**1/f noise from surface traps with distributed relaxation times**

**1. Result and conventions**

N(t) = number of electrons held by traps, variance σ². f > 0 is the frequency and ω = 2πf. Spectra are one-sided:

S(f) = 4 ∫₀^∞ C(t) cos ωt dt, C(t) = ⟨δN(0) δN(t)⟩, ∫₀^∞ S df = σ².

Let g(τ) dτ be the share of σ² that comes from traps with relaxation times between τ and τ + dτ. For

g(τ) = 1/(τ L), τ₁ ≤ τ ≤ τ₂, L = ln(τ₂/τ₁),

the spectrum is

**S(f) = 2σ² [arctan(ωτ₂) − arctan(ωτ₁)] / (π f L).** (1)

For 1/τ₂ ≪ ω ≪ 1/τ₁ this becomes σ²/(f L). Below that range S is flat, above it S falls as f⁻².

A signal y = aN with constant a, such as a drain current that responds linearly and without delay to the trapped charge, has the spectrum a²S.

**2. Model**

The system is a model of an AlGaN/GaN transistor with traps in a layer on its surface. Depth x is counted from the surface into the layer. Premises:

- Electrons at x = 0 form a reservoir with temperature T and chemical potential μ.
- Each trap holds n = 0 or n = 1 electron. It exchanges electrons with the reservoir alone, independently of the other traps.
- Tunnelling sets the relaxation time: τ(x) = τ₀ exp(x/λ), the same for all trap energies E.
- Traps fill x₁ ≤ x ≤ x₂ over an area A with density N_t per volume and energy, uniform in x and E. Sums over traps are replaced by integrals, and the energy integral runs over all E.

Write τ₁ = τ(x₁) and τ₂ = τ(x₂). Then L = (x₂ − x₁)/λ.

In equilibrium a trap has mean occupation p = 1/(1 + exp[(E − μ)/kT]). Since n² = n, its variance is p − p² = p(1 − p). Now dp/dE = −p(1 − p)/kT, so

∫ p(1 − p) dE = kT [p(−∞) − p(∞)] = kT. (2)

Variances of independent traps add:

σ² = A N_t kT (x₂ − x₁) = A N_t kT λ L. (3)

**3. Derivation A: jump statistics and a sum of Lorentzians**

*Step A1: one trap in time.* An empty trap captures at rate c, a full one emits at rate e. The mean occupation m(t) obeys

dm/dt = c(1 − m) − e m = −(m − p)/τ, with 1/τ = c + e and p = c/(c + e).

If the trap is full at t = 0, then m(0) = 1 and

m(t) = p + (1 − p) exp(−t/τ).

The trap is full at t = 0 with probability p. An empty start contributes nothing to ⟨n(0)n(t)⟩. Hence

⟨n(0)n(t)⟩ − p² = p m(t) − p² = p(1 − p) exp(−t/τ).

*Step A2: one trap in frequency.* By the Wiener–Khinchin theorem for stationary processes,

S_trap = 4p(1 − p) ∫₀^∞ exp(−t/τ) cos ωt dt = 4p(1 − p) τ/(1 + ω²τ²).

This is a Lorentzian.

*Step A3: weights.* By (2), a depth slice dx carries the variance A N_t kT dx. Its share of σ² is dx/(x₂ − x₁). From x = λ ln(τ/τ₀) follows dx = λ dτ/τ, so

g(τ) dτ = λ dτ/[τ(x₂ − x₁)] = dτ/(τ L).

The integral of g from τ₁ to τ₂ is 1, as a share requires. Depths spread evenly give relaxation times spread evenly in ln τ.

*Step A4: sum.* Independent traps have no cross-correlations, so their spectra add:

S = σ² ∫ g(τ) 4τ/(1 + ω²τ²) dτ = (4σ²/L) ∫ dτ/(1 + ω²τ²), from τ₁ to τ₂.

The factor 1/τ in g cancels the factor τ in the Lorentzian. The remaining integral is [arctan(ωτ₂) − arctan(ωτ₁)]/ω. With ω = 2πf the prefactor is 4σ²/(2πf L) = 2σ²/(πf L), which gives (1).

**4. Derivation B: response to a force and the fluctuation–dissipation theorem**

This route computes how the traps follow a small shift of their levels. The noise then follows from the lag of that response.

*Step B1: noise from response.* Lower all trap levels by a small energy φ(t), which adds −φN to the energy. Let P be the vector of probabilities of all trap configurations, with dP/dt = W_φ P. For each fixed φ the rates obey detailed balance with the shifted levels. The stationary state P_φ is therefore the equilibrium state at that φ:

W_φ P_φ = 0, ∂P_φ/∂φ at φ = 0 equals P₀ (N − ⟨N⟩)/kT.

Differentiate W_φ P_φ = 0 at φ = 0, with W = W₀ and W′ = ∂W_φ/∂φ:

W′P₀ = −W P₀ (N − ⟨N⟩)/kT.

A unit impulse φ = δ(t) changes P by W′P₀ to first order. After a time t > 0 the mean of N has changed by

R(t) = Σ N exp(Wt) W′P₀ = −(1/kT) Σ N exp(Wt) W (N − ⟨N⟩)P₀ = −(1/kT) dC/dt.

The sums run over configurations.

For φ ∝ exp(−iωt) the response is ⟨δN⟩ = χ(ω)φ, with χ(ω) = ∫₀^∞ R(t) exp(iωt) dt. Integrate its imaginary part by parts. The boundary terms vanish because sin 0 = 0 and C(∞) = 0:

Im χ = −(1/kT) ∫₀^∞ (dC/dt) sin ωt dt = (ω/kT) ∫₀^∞ C cos ωt dt = (ω/4) S/(kT).

Hence

S(f) = (4/ω) kT Im χ(ω). (4)

*Step B2: response of one trap.* With the level at E − φ, the occupation relaxes toward p_φ = 1/(1 + exp[(E − φ − μ)/kT]). To first order p_φ = p + p(1 − p)φ/kT. A change of τ with φ would multiply m − p, which is zero at φ = 0, so it drops out at this order. Thus

τ d(δm)/dt = −δm + p(1 − p)φ/kT.

For φ ∝ exp(−iωt),

δm = [p(1 − p)/kT] φ/(1 − iωτ).

*Step B3: response of the layer.* The energy integral (2) cancels kT:

χ(ω) = A N_t ∫ dx/[1 − iωτ(x)], from x₁ to x₂.

Put dx = λ dτ/τ and use 1/[τ(1 − iωτ)] = 1/τ + iω/(1 − iωτ):

χ(ω) = A N_t λ { L − ln(1 − iωτ₂) + ln(1 − iωτ₁) }.

The logarithms are principal values. At ω = 0 this gives χ(0) = A N_t λ L = σ²/kT, in agreement with (3).

*Step B4: the phase gives the noise.* The number 1 − iωτ has the phase −arctan(ωτ). Therefore

Im χ = A N_t λ [arctan(ωτ₂) − arctan(ωτ₁)].

Insert this in (4) and use A N_t kT λ = σ²/L from (3):

S = 4σ² [arctan(ωτ₂) − arctan(ωτ₁)]/(ωL).

With ω = 2πf this is (1). The difference of arctangents is the phase difference between the response factors of the slowest and the fastest traps.

**5. What each route assumes**

Both routes, as used here:

- classical occupations 0 and 1, and one relaxation time per trap;
- independent traps;
- τ = τ₀ exp(x/λ), with τ independent of E;
- uniform trap density between two sharp depth limits.

Route A in addition:

- The rates c and e are constant in time and the process is stationary.
- The mean of p(1 − p) over the traps of a slice is the same at every depth.

Steps A1, A2 and A4 do not use the Fermi function or a temperature. If a steady bias changes p but keeps these two premises, (1) still holds with the new σ². Equation (3) is then replaced by the variance of the biased state.

Route B in addition:

- The traps are in equilibrium at one T and one μ.
- The rates obey detailed balance at each fixed small φ.
- The response is taken to first order in φ.

Equation (4) does not use independence of the traps. Independence enters in steps B2 and B3, where each trap relaxes with its own τ and the responses are added. Route B needs neither the conditional probability of step A1 nor a decomposition of the noise into Lorentzians.

**6. The three frequency ranges**

*Low:* as ωτ₂ → 0, arctan z → z gives

S → 4σ²(τ₂ − τ₁)/L, independent of f.

*High:* as ωτ₁ → ∞, arctan z = π/2 − arctan(1/z) gives

f²S → σ²(1/τ₁ − 1/τ₂)/(π²L), so S falls as f⁻².

*Between:* apply the same identity to the τ₂ term alone:

S = (σ²/fL)(1 − ε), ε = (2/π)[arctan(1/(ωτ₂)) + arctan(ωτ₁)].

Since 0 < arctan z < z for z > 0,

0 < ε < (2/π)[1/(ωτ₂) + ωτ₁]. (5)

So ε → 0 when ωτ₂ → ∞ and ωτ₁ → 0 together, and S → σ²/(fL). By (3) this limit is

S = A N_t kT λ/f.

The depth limits x₁ and x₂ have dropped out. They fix where the 1/f range ends, while its height depends on the trap density, the area, the temperature and λ.

*Local exponent.* Let γ = −d ln S/d ln f and D = arctan(ωτ₂) − arctan(ωτ₁). Then

γ = 1 − [ωτ₂/(1 + ω²τ₂²) − ωτ₁/(1 + ω²τ₁²)]/D.

At ω = 1/√(τ₁τ₂) the arguments ωτ₂ and ωτ₁ are reciprocal. The function z/(1 + z²) has equal values at z and 1/z, so γ = 1 at this frequency.

**7. Numbers for the model**

Temperature: T = 300 K. Assumed parameters:

- λ = 0.1 nm, τ₀ = 10⁻¹⁰ s
- x₁ = 1 nm, x₂ = 2.5 nm
- N_t = 10¹⁸ cm⁻³ eV⁻¹, A = 10⁻⁶ cm²

Results, which belong to the model:

- τ₁ = 2.20 × 10⁻⁶ s, τ₂ = 7.20 s, L = 15
- σ² = 3880
- lower corner 1/(2πτ₂) = 0.0221 Hz
- upper corner 1/(2πτ₁) = 7.23 × 10⁴ Hz

Equation (1) and the local exponent, at one frequency in each range:

- f = 10⁻⁴ Hz: S = 7450 Hz⁻¹, γ = 0
- f = 100 Hz: S = 2.58 Hz⁻¹, γ = 1.001
- f = 10⁷ Hz: S = 1.19 × 10⁻⁷ Hz⁻¹, γ = 2.000

At 100 Hz the 1/f form A N_t kT λ/f gives 2.59 Hz⁻¹. The relative shortfall of (1) is ε = 0.00102, below the bound 0.00102 from (5).

The plot below shows S(f) from (1) and the 1/f form A N_t kT λ/f, both for T = 300 K and the assumed parameters above, with the two corner frequencies marked. Well inside the corners the two curves coincide. Below the lower corner S levels off, and above the upper corner it falls more steeply than 1/f.

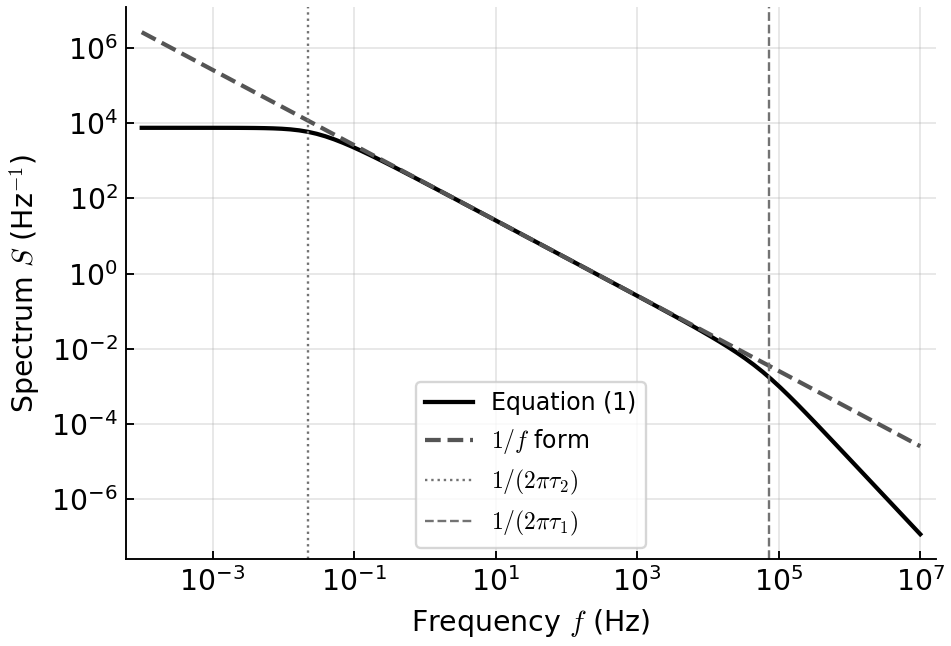

**8. Problems with solutions**

*Problem 1.* The trap density is N₀ exp(ηx/λ) instead of uniform in depth, with |η| < 1. Find S between the corners.

Solution. The density equals N₀(τ/τ₀)^η. With dx = λ dτ/τ and u = ωτ,

S = (4/ω) (ωτ₀)^−η A N₀ kT λ ∫ u^η/(1 + u²) du, from ωτ₁ to ωτ₂.

For ωτ₁ → 0 and ωτ₂ → ∞ the integral tends to π/[2 cos(πη/2)]. Hence

S → 2πA N₀ kT λ/[ω(ωτ₀)^η cos(πη/2)] ∝ f^−(1+η).

A density that rises with depth (η > 0) steepens the spectrum. At η = 0 the result is A N₀ kT λ/f again.

*Problem 2.* Find C(t) for the uniform density, and its form for τ₁ ≪ t ≪ τ₂.

Solution. Sum the exponentials of step A1 with weight g and put u = t/τ:

C(t) = (σ²/L) ∫ exp(−t/τ) dτ/τ = (σ²/L)[E₁(t/τ₂) − E₁(t/τ₁)],

where E₁(z) = ∫ exp(−u) du/u from z to ∞. For small z, E₁(z) → −ln z − γ_E with Euler's constant γ_E. For large z, E₁(z) → 0. Between the two times

C(t) ≈ (σ²/L)[ln(τ₂/t) − γ_E].

The correlation decays logarithmically. In this form each doubling of t lowers C by σ² ln 2/L, which is a fraction 0.0462 of σ² in the model of section 7.

*Problem 3.* How much variance lies between f and 2f inside the 1/f range?

Solution. Integrate σ²/(fL) over the octave. The result is σ² ln 2/L, the same for every octave to which the 1/f form applies.